Three electrons sit on a triangular Hubbard model. Two mean-field states are to be prepared in turn:

- a generalized Hartree-Fock (GHF) state, whose spins share no common axis. Its mean total spin has length $0.17\,\hbar$ and lies along the $z$ line;
- a collinear state, with all its spins rigidly rotated away from $z$.

An ideal detector measures the total spin component along one axis, at angle $\theta$ from $z$ in the $xz$ plane. The same setting must serve both states.

1. Choose $\theta$ so that the larger of the two variances is as small as possible.
2. From your setting, how far can $\theta$ drift upwards before the other state becomes the noisier one?
3. Each measurement on three electrons gives $\pm\frac12\hbar$ or $\pm\frac32\hbar$. At your setting, what fraction of the GHF results are $\pm\frac32\hbar$?

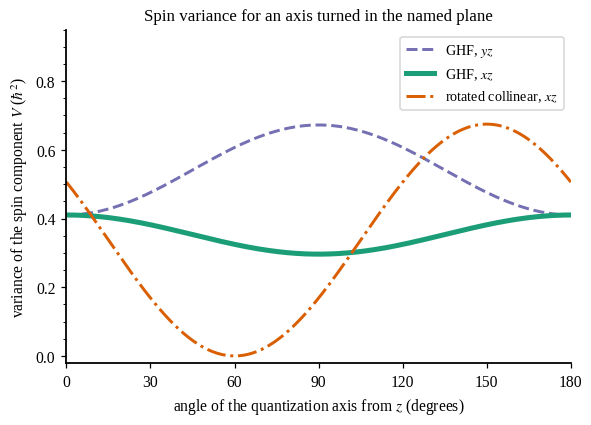

**Solution**

**1.** At each angle, follow whichever of the two $xz$ curves is higher. That is the orange curve at both ends and the green one between their crossings, near $9^\circ$ and $102^\circ$. This upper outline is lowest at the bottom of the green curve, so $\theta=90^\circ$: the detector points along $x$. Setting it at the orange zero would silence the collinear state, but the green curve is higher there.

**2.** The orange curve overtakes at the second crossing, so the margin is about $102^\circ-90^\circ=12^\circ$.

**3.** The axis is now perpendicular to the mean spin, so the mean component is zero and the variance equals $\langle S_x^2\rangle$. The green curve gives about $0.30\,\hbar^2$. With $p$ the fraction sought,

$$0.30=\tfrac14(1-p)+\tfrac94p=0.25+2p,$$

so $p\approx0.025$, or two to three per cent.

The quietest axis for the GHF state is thus at right angles to its net moment. Nearly all the results there are $+\frac12\hbar$ or $-\frac12\hbar$, in almost equal numbers, and they supply most of the variance. With an odd number of electrons and zero mean, no state could bring the variance below $0.25\,\hbar^2$.